# Mott transition in the 1/r Hubbard model

**Problem.** Electrons on a ring have the linear dispersion $\varepsilon(k)=tk$ and repel each other with an energy $U$ when they share a site. Starting from the Gebhard–Ruckenstein effective Hamiltonian, find the ground-state energy per site at density $n$. Show that the half-filled system has a Mott transition, and find the critical interaction and the charge gap. Evaluate the results at half filling for $U$ equal to twice the band width.

## 1. Premises and conventions

**P1 (model).** The ring has an even number $L$ of sites, unit lattice constant and antiperiodic boundary conditions. The allowed wave numbers are

$$k_j=-\pi+\frac{2\pi}{L}\left(j-\tfrac12\right),\qquad j=1,\dots,L .$$

Site and momentum operators are related by $c_{l\sigma}=L^{-1/2}\sum_k e^{ikl}c_{k\sigma}$, and $n_{l\sigma}=c^\dagger_{l\sigma}c_{l\sigma}$. The Hamiltonian is

$$H=\sum_{k,\sigma}tk\,c^\dagger_{k\sigma}c_{k\sigma}+U\sum_{l=1}^{L}n_{l\uparrow}n_{l\downarrow},\qquad t>0,\quad U>0. \tag{1}$$

The band width for $L\to\infty$ is $W=2\pi t$. With the abbreviation $x_j=j/L$, the one-electron energies satisfy

$$\varepsilon_j=tk_j=W\left(\frac{j-\frac12}{L}-\frac12\right),\qquad \varepsilon_j+\varepsilon_{j+1}=W(2x_j-1). \tag{2}$$

**P2 (spectrum).** Consider a row of $L$ slots labelled by $j$. Each slot is in one of four states: $\uparrow$ or $\downarrow$ (one electron), $\bullet$ (two electrons of opposite spin) or $\circ$ (empty). Let $\nu_j^{a}$ be 1 if slot $j$ is in state $a$, and 0 otherwise. The levels of $H$ with given numbers of up and down electrons are taken to be the values of the Gebhard–Ruckenstein effective Hamiltonian

$$H_{\rm eff}=\sum_{j=1}^{L}\left[\varepsilon_j\left(\nu_j^\uparrow+\nu_j^\downarrow\right)+U\nu_j^\bullet\right]+\sum_{j=1}^{L-1}J(x_j)\left[\nu_j^\bullet\nu_{j+1}^\circ-\nu_j^\uparrow\nu_{j+1}^\downarrow\right] \tag{3}$$

on the $4^L$ slot configurations, each configuration giving one level with its own numbers of up and down electrons. Here, for $0\le x\le1$,

$$J(x)=\frac{W(2x-1)-U+R(x)}{2},\qquad R(x)=\sqrt{(W+U)^2-4WUx}. \tag{4}$$

The slots are labels of eigenstates and are distinct from the lattice sites. The order within a pair matters: $\uparrow\downarrow$ on neighbouring slots lowers the energy by $J$, while $\downarrow\uparrow$ leaves it unchanged.

P2 is a conjecture adopted here as a premise. It is proved in Section 3 for one up and one down electron, and it is checked at half filling in Sections 6 and 9. It is not proved here for general electron number.

**P3 (limit).** The temperature is zero. $E_0(N)$ is the lowest level with $N$ electrons, and $e_0(n)=\lim E_0(N)/L$, where $L\to\infty$ through even $N$ with $N/L\to n$. Half filling is $n=1$.

**P4 (criterion).** The chemical potential is $\mu(n)=de_0/dn$. Its limits as $n\to1$ from below and from above are $\mu_-$ and $\mu_+$. The charge gap is $\Delta_c=\mu_+-\mu_-$. The half-filled system is called an insulator if $\Delta_c>0$, and a metal if $\Delta_c=0$ and the compressibility $\kappa=dn/d\mu$ is positive.

## 2. Hopping amplitudes and particle–hole symmetry

In the site basis the kinetic energy is $\sum_{l,m,\sigma}t_{l-m}\,c^\dagger_{l\sigma}c_{m\sigma}$, with $t_r=L^{-1}\sum_k tk\,e^{ikr}$. The wave numbers lie symmetrically about zero, so $t_0=0$. For real $r$ the geometric sum is

$$\sum_k e^{ikr}=\frac{\sin\pi r}{\sin(\pi r/L)} .$$

Apply $-i\,d/dr$ and then set $r$ equal to an integer with $0<|r|<L$. The term containing $\sin\pi r$ vanishes and $\cos\pi r=(-1)^r$, which leaves

$$t_r=-it\,(-1)^r\,\frac{\pi/L}{\sin(\pi r/L)} . \tag{5}$$

At fixed $r$ and $L\to\infty$ this tends to $-it(-1)^r/r$. The linear dispersion is therefore equivalent to hopping that falls off as $1/r$.

Now make the unitary particle–hole transformation $c_{l\sigma}\to c^\dagger_{l\sigma}$. For $l\ne m$, anticommutation and the property $t_{-r}=-t_r$ give

$$t_{l-m}\,c^\dagger_{l\sigma}c_{m\sigma}\;\to\;-t_{l-m}\,c^\dagger_{m\sigma}c_{l\sigma}=t_{m-l}\,c^\dagger_{m\sigma}c_{l\sigma},$$

so the kinetic energy is unchanged. The interaction transforms as

$$n_{l\uparrow}n_{l\downarrow}\to(1-n_{l\uparrow})(1-n_{l\downarrow})=n_{l\uparrow}n_{l\downarrow}+1-n_{l\uparrow}-n_{l\downarrow}.$$

Hence $H\to H+U(L-N)$, while the sector with $N$ electrons is exchanged with the sector with $2L-N$ electrons. It follows that $E_0(2L-N)=E_0(N)+U(L-N)$, or

$$e_0(2-n)=e_0(n)+U(1-n). \tag{6}$$

It is thus sufficient to solve the problem for $n\le1$.

## 3. Two electrons: origin of the coupling J

Take one up electron with wave number $k_j$ and one down electron with $k_{j'}$. The interaction conserves the total momentum modulo $2\pi$. It has the matrix element $U/L$ between any two such states of the same total momentum, diagonal elements included.

Since $k_j+k_{j'}=-2\pi+2\pi(j+j'-1)/L$, the $L^2$ states split into $L$ blocks of $L$ states each, labelled by $m=1,\dots,L$. With $x=m/L$, block $m$ consists of two groups:

- $m$ states with $j+j'-1=m$, all of kinetic energy $W(x-1)$;
- $L-m$ states with $j+j'-1=m+L$, all of kinetic energy $Wx$.

The degeneracy within each group is a consequence of the linear dispersion.

Within a block the interaction equals $U|v\rangle\langle v|$, where $|v\rangle$ has the amplitude $L^{-1/2}$ on every state. A superposition within one group whose amplitudes add to zero is orthogonal to $|v\rangle$ and keeps its kinetic energy. For $m<L$ this gives $m-1$ levels at $W(x-1)$ and $L-m-1$ levels at $Wx$.

The two remaining states are the normalised uniform superpositions of the two groups. Their overlaps with $|v\rangle$ are $\sqrt{x}$ and $\sqrt{1-x}$, so in their span $H$ is the matrix

$$B(x)=\begin{pmatrix}W(x-1)+Ux & U\sqrt{x(1-x)}\\ U\sqrt{x(1-x)} & Wx+U(1-x)\end{pmatrix}. \tag{7}$$

Its trace is $U+W(2x-1)$. The square of the difference of its eigenvalues is

$$[W+U(1-2x)]^2+4U^2x(1-x)=(W+U)^2-4WUx=R(x)^2 .$$

The eigenvalues are therefore $E_\pm(x)=\frac12[U+W(2x-1)\pm R(x)]$. By (4) they can be written as

$$E_-(x)=W(2x-1)-J(x),\qquad E_+(x)=U+J(x). \tag{8}$$

The block $m=L$ has a single group, of zero kinetic energy. Its levels are $U$, once, and zero, $L-1$ times.

Compare these levels with (3), all other slots being empty.

- The pair $\uparrow\downarrow$ on slots $m,m+1$ has the energy $E_-(x_m)$, by (2) and (8).
- A $\bullet$ on slot $m<L$ is followed by $\circ$ and has the energy $E_+(x_m)$. On slot $L$ it has the energy $U$.
- An $\uparrow$ on slot $j$ and a $\downarrow$ on slot $j'$, with $j'\ne j$ and $j'\ne j+1$, have the energy $\varepsilon_j+\varepsilon_{j'}$. For each value of $j+j'$ these two conditions remove one ordered pair, so each group supplies one level fewer than it has states.

All $L^2$ levels agree with their multiplicities, which proves P2 in this sector.

## 4. Minimising the effective Hamiltonian

Define the energy per electron of an $\uparrow\downarrow$ pair,

$$p(x)=\tfrac12E_-(x)=\frac{U+W(2x-1)-R(x)}{4}. \tag{9}$$

Three properties of this function are needed.

**(a) It increases.** From $R'=-2WU/R$, and $R>0$ for $x<1$,

$$p'(x)=\frac W2+\frac{WU}{2R(x)}>0. \tag{10}$$

**(b) It does not exceed $U/2$.** Since $R(0)=W+U$ and $R(1)=|W-U|$, the end values are

$$p(0)=-\frac W2,\qquad p(1)=\frac{U+W-|W-U|}{4}=\frac12\min(U,W). \tag{11}$$

Together with (a) this gives $p(x)\le p(1)\le U/2$.

**(c) It does not exceed the band energy.** Expanding the squares shows that

$$R^2-[U-W(2x-1)]^2=4W^2x(1-x)\ge0 .$$

Hence $J(x)\ge0$, and (8) gives $p(x)\le W(x-\frac12)$. In particular, by (2) and (a), $\varepsilon_j\ge p\big((j-\frac12)/L\big)\ge p(x_{j-1})$.

**Upper bound on $E_0$.** For even $N\le L$, fill the first $N$ slots with pairs and leave the others empty:

$$(\uparrow\downarrow)(\uparrow\downarrow)\cdots(\uparrow\downarrow)\,\circ\circ\cdots\circ .$$

The pairs start on the odd slots, so this configuration has the energy

$$E_{\rm pair}=2\sum_{i=1}^{N/2}p(x_{2i-1}). \tag{12}$$

By P2 it is a level of $H$, and so $E_0\le E_{\rm pair}$.

**Lower bound on $E_0$.** Take any configuration with $N\le L$ electrons. Dropping the $\bullet\circ$ terms of (3) cannot raise its energy, because $J\ge0$. Two $\uparrow\downarrow$ pairs cannot share a slot, so the rest of the energy can be divided among the electrons as follows.

- An electron on slot $j$ that belongs to an $\uparrow\downarrow$ pair receives $p(x_j)$ if it is the left member and $p(x_{j-1})$ if it is the right member.
- An unpaired $\uparrow$ or $\downarrow$ on slot $j$ receives $\varepsilon_j$.
- Each electron of a $\bullet$ receives $U/2$.

By (a) and (c), the electron of a singly occupied slot $j$ receives at least $p(x_{j-1})$. Let these slots be $j_1<j_2<\dots<j_S$. Then $j_a\ge a$, so the $a$-th of them receives at least $p(x_{a-1})$.

Number the electrons in doubly occupied slots $a=S+1,\dots,N$. By (b) each of them also receives at least $p(x_{a-1})$. Every configuration, the lowest included, therefore has an energy of at least

$$E_{\rm low}=\sum_{a=1}^{N}p(x_{a-1}).$$

**The bounds meet in the limit.** Their difference is a sum of increments of $p$ over non-overlapping intervals. By (a) and (11),

$$E_{\rm pair}-E_{\rm low}=\sum_{i=1}^{N/2}\left[p(x_{2i-1})-p(x_{2i-2})\right]\le p(1)-p(0)\le W .$$

Consequently

$$0\le\frac{E_{\rm pair}-E_0}{L}\le\frac WL , \tag{13}$$

and the paired configuration gives the ground-state energy per site as $L\to\infty$.

## 5. Ground-state energy at density n

By (12), $E_{\rm pair}/L$ is the midpoint Riemann sum of the continuous function $p$ on the interval from 0 to $N/L$, with step $2/L$. With (13) it follows that

$$e_0(n)=\int_0^n p(x)\,dx,\qquad 0\le n\le1. \tag{14}$$

The polynomial part of (9) gives

$$\frac14\int_0^n[U+W(2x-1)]\,dx=\frac{Un-Wn(1-n)}{4}.$$

For the square root, change the variable to $R$, using $R\,dR=-2WU\,dx$:

$$\int_0^nR\,dx=\frac{1}{2WU}\int_{R(n)}^{W+U}R^2\,dR=\frac{(W+U)^3-R(n)^3}{6WU}.$$

This integral enters (14) with the factor $-\frac14$, so that

$$\boxed{e_0(n)=\frac{Un-Wn(1-n)}{4}-\frac{(W+U)^3-\left[(W+U)^2-4WUn\right]^{3/2}}{24WU}} \tag{15}$$

for $0\le n\le1$. Equation (6) extends the result to $1\le n\le2$.

## 6. Half filling

At $n=1$ the square bracket in (15) equals $(W-U)^2$. The root in (4) is the non-negative one, so the power $3/2$ of this bracket is $|W-U|^3$:

$$e_0(1)=\frac U4-\frac{(W+U)^3-|W-U|^3}{24WU}.$$

For $U\le W$ the numerator is $(W+U)^3-(W-U)^3=6W^2U+2U^3$. For $U\ge W$ it is $(U+W)^3-(U-W)^3=6U^2W+2W^3$, and the first of these terms cancels $U/4$. Thus

$$\boxed{e_0(1)=\begin{cases}-\dfrac W4+\dfrac U4-\dfrac{U^2}{12W}, & U\le W,\\[2ex] -\dfrac{W^2}{12U}, & U\ge W.\end{cases}} \tag{16}$$

Both branches equal $-W/12$ at $U=W$.

**Check without P2.** The three terms of the first branch can be obtained from (1) by Rayleigh–Schrödinger perturbation theory. At $U=0$ and $N=L$ the ground state is non-degenerate: the $M=L/2$ negative wave numbers are filled for both spins. Its energy is $2\sum_{j=1}^{M}\varepsilon_j=-WL/4$. Each site has $\langle n_{l\sigma}\rangle=\frac12$ and the two spin species are independent, so the first-order shift is $UL/4$.

In second order, momentum conservation requires that the interaction excite one electron of each spin. The up electron moves from $q_1<0$ to $q_3>0$ and the down electron from $q_2<0$ to $q_4>0$. The sum $q_3+q_4-q_1-q_2$ is a multiple of $2\pi$ and lies strictly between 0 and $4\pi$, so it equals $2\pi$. Every intermediate state therefore has the excitation energy $2\pi t=W$, and its matrix element has the modulus $U/L$.

The values of $q_1+q_2$ occur with the multiplicities $1,2,\dots,M,\dots,2,1$. The matching values of $q_3+q_4$ have the same multiplicities, because a shift by $\pi$ maps the negative wave numbers onto the positive ones. The number of intermediate states is then

$$2\sum_{s=1}^{M-1}s^2+M^2=\frac{M(2M^2+1)}{3}=\frac{L(L^2+2)}{12}.$$

Multiplying by $-(U/L)^2/W$ and dividing by $L$ gives the second-order energy per site,

$$-\frac{U^2}{12W}\left(1+\frac{2}{L^2}\right).$$

For $L\to\infty$ the three orders reproduce the three terms of (16) for $U\le W$.

## 7. Charge gap and critical interaction

Differentiating (14) gives $\mu(n)=p(n)$ for $n<1$. Differentiating (6) gives $\mu(2-n)=U-\mu(n)$. With (11), the two limits at half filling are

$$\mu_-=\tfrac12\min(U,W),\qquad \mu_+=U-\tfrac12\min(U,W). \tag{17}$$

Their difference is $U-\min(U,W)$, that is,

$$\boxed{\Delta_c=\begin{cases}0, & U\le W,\\ U-W, & U\ge W,\end{cases}\qquad U_c=W.} \tag{18}$$

The change of branch can be read from (7). At $x=1$ that matrix is diagonal, with entries $U$ and $W$. Its lower eigenvalue is $2p(1)=2\mu_-$, and the two eigenvalues cross at $U=W$.

**For $U<W$** the chemical potential passes continuously through $U/2$ at $n=1$. Equation (10) with $R(1)=W-U$ gives $p'(1)=W^2/[2(W-U)]$, and by (6) the slope of $\mu$ is the same on both sides of $n=1$. The compressibility at half filling is therefore

$$\kappa=\frac{1}{p'(1)}=\frac{2(W-U)}{W^2}. \tag{19}$$

It is positive, so the system is a metal by P4. It falls linearly to zero as $U$ approaches $W$.

**For $U>W$** the chemical potential jumps from $W/2$ to $U-W/2$ at $n=1$. Since $\mu(n)$ increases, $e_0(n)$ is convex, and the density at an imposed chemical potential $\mu$ is the one that minimises $e_0(n)-\mu n$. For every $\mu$ between $\mu_-$ and $\mu_+$ this minimum lies at the kink $n=1$. The density stays fixed over an interval of width $U-W$, and $\kappa=0$ there.

The opening of the gap (18) can be followed in the chemical potential, plotted in units of $W$ against the density from $\mu(n)=p(n)$ for $n<1$ and $\mu(2-n)=U-\mu(n)$. For $U=W/2$ the curve passes through half filling with the finite slope $1/\kappa$, and at $U=W$ it is still continuous but has a vertical tangent there. For $U=2W$ it jumps from $\mu_-=W/2$ to $\mu_+=3W/2$, and the height of the jump is the charge gap $\Delta_c=W$.

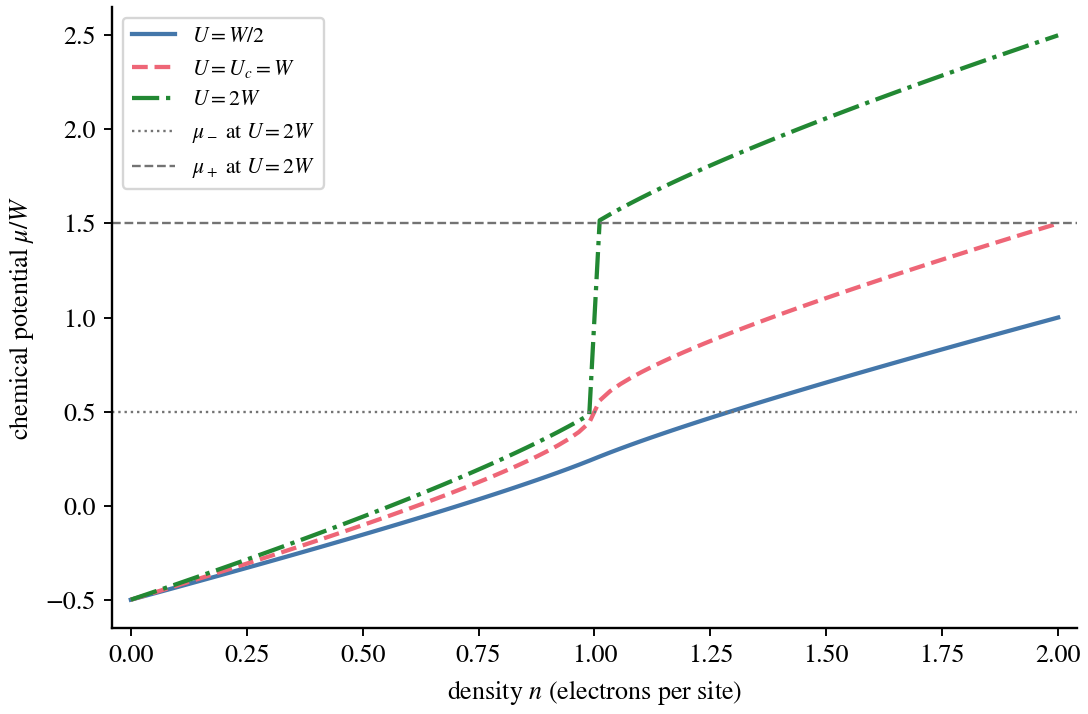

The band of (1) is half filled and has no gap without the interaction. The insulator is thus produced by the repulsion, and the transition at $U_c=W$ is a Mott transition.

## 8. Double occupancy and continuity of the transition

Let $D$ be the ground-state probability that a lattice site is doubly occupied. By the Hellmann–Feynman theorem it is the derivative of $E_0/L$ with respect to $U$. The energy $E_0/L$ is concave in $U$, being a minimum of functions linear in $U$. The derivatives of concave functions converge to the derivative of their limit wherever that limit is differentiable. Hence $D=\partial e_0/\partial U$ for $L\to\infty$, and (16) gives

$$D=\begin{cases}\dfrac14-\dfrac{U}{6W}, & U\le W,\\[2ex] \dfrac{W^2}{12U^2}, & U\ge W.\end{cases} \tag{20}$$

At $U=W$ both branches give $D=\frac1{12}$, and both have the slope $-1/(6W)$. The third derivative of $e_0$ with respect to $U$ jumps there from 0 to $1/(2W^2)$. The energy and its first two derivatives are thus continuous at the transition, and the gap opens continuously from zero.

In the insulator $D$ stays positive at every finite $U$. The kinetic energy per site there is

$$e_{\rm kin}=e_0-UD=-\frac{W^2}{6U}. \tag{21}$$

Equations (15) to (21) hold under P1 to P4: linear dispersion, repulsive on-site interaction, the spectrum (3), zero temperature and an infinite ring.

## 9. Numerical illustration: half filling at U = 2W

Take a model ring with an assumed band width $W$ = 2 eV. Then $t=W/2\pi$ = 0.318 eV and $U=2W$ = 4 eV. Since $U>W$, the insulating branches of (16), (18) and (20) apply, together with (17) and (21).

| Quantity | Expression at $U=2W$ | Value |
|---|---|---|
| Energy per site $e_0$ | $-W/24$ | −83.3 meV |
| Lower chemical potential $\mu_-$ | $W/2$ | 1 eV |
| Upper chemical potential $\mu_+$ | $3W/2$ | 3 eV |
| Charge gap $\Delta_c$ | $W$ | 2 eV |
| Double occupancy $D$ | $1/48$ | 0.0208 |
| Interaction energy per site $UD$ | $W/24$ | 83.3 meV |
| Kinetic energy per site $e_{\rm kin}$ | $-W/12$ | −167 meV |

The premise P2 can be tested at these parameters on a ring of four sites with two up and two down electrons. Here $R(\frac14)=\sqrt7\,W$ and $R(\frac34)=\sqrt3\,W$, so (12) gives

$$E_{\rm pair}=\left(2-\frac{\sqrt7+\sqrt3}{2}\right)W ,$$

which is −377.80 meV. Numerical diagonalisation of (1) in this sector, a matrix of dimension 36 built from the amplitudes (5), gives the lowest level −377.80 meV. All 36 eigenvalues agree numerically with the values of (3).

The approach to the infinite ring follows from the Euler–Maclaurin formula for the midpoint rule. It applies because $R\ge W$ makes $p$ smooth on the whole interval. With the step $2/L$, and with $p'(0)=5W/6$ and $p'(1)=3W/2$ from (10),

$$\frac{E_{\rm pair}}{L}=e_0-\frac{p'(1)-p'(0)}{6L^2}+O(L^{-4})=-\frac{W}{24}-\frac{W}{9L^2}+O(L^{-4}).$$

| $L$ | $E_{\rm pair}/L$ from (12), in meV | $-W/24-W/(9L^2)$, in meV |
|---|---|---|
| 4 | -94.45 | -97.22 |
| 8 | -86.52 | -86.81 |
| 16 | -84.18 | -84.20 |
| 64 | -83.39 | -83.39 |

In the limit of an infinite ring, the half-filled model at $U=2W$ is a Mott insulator with the energy per site $e_0$ = -83.33 meV and the charge gap $\Delta_c$ = 2 eV.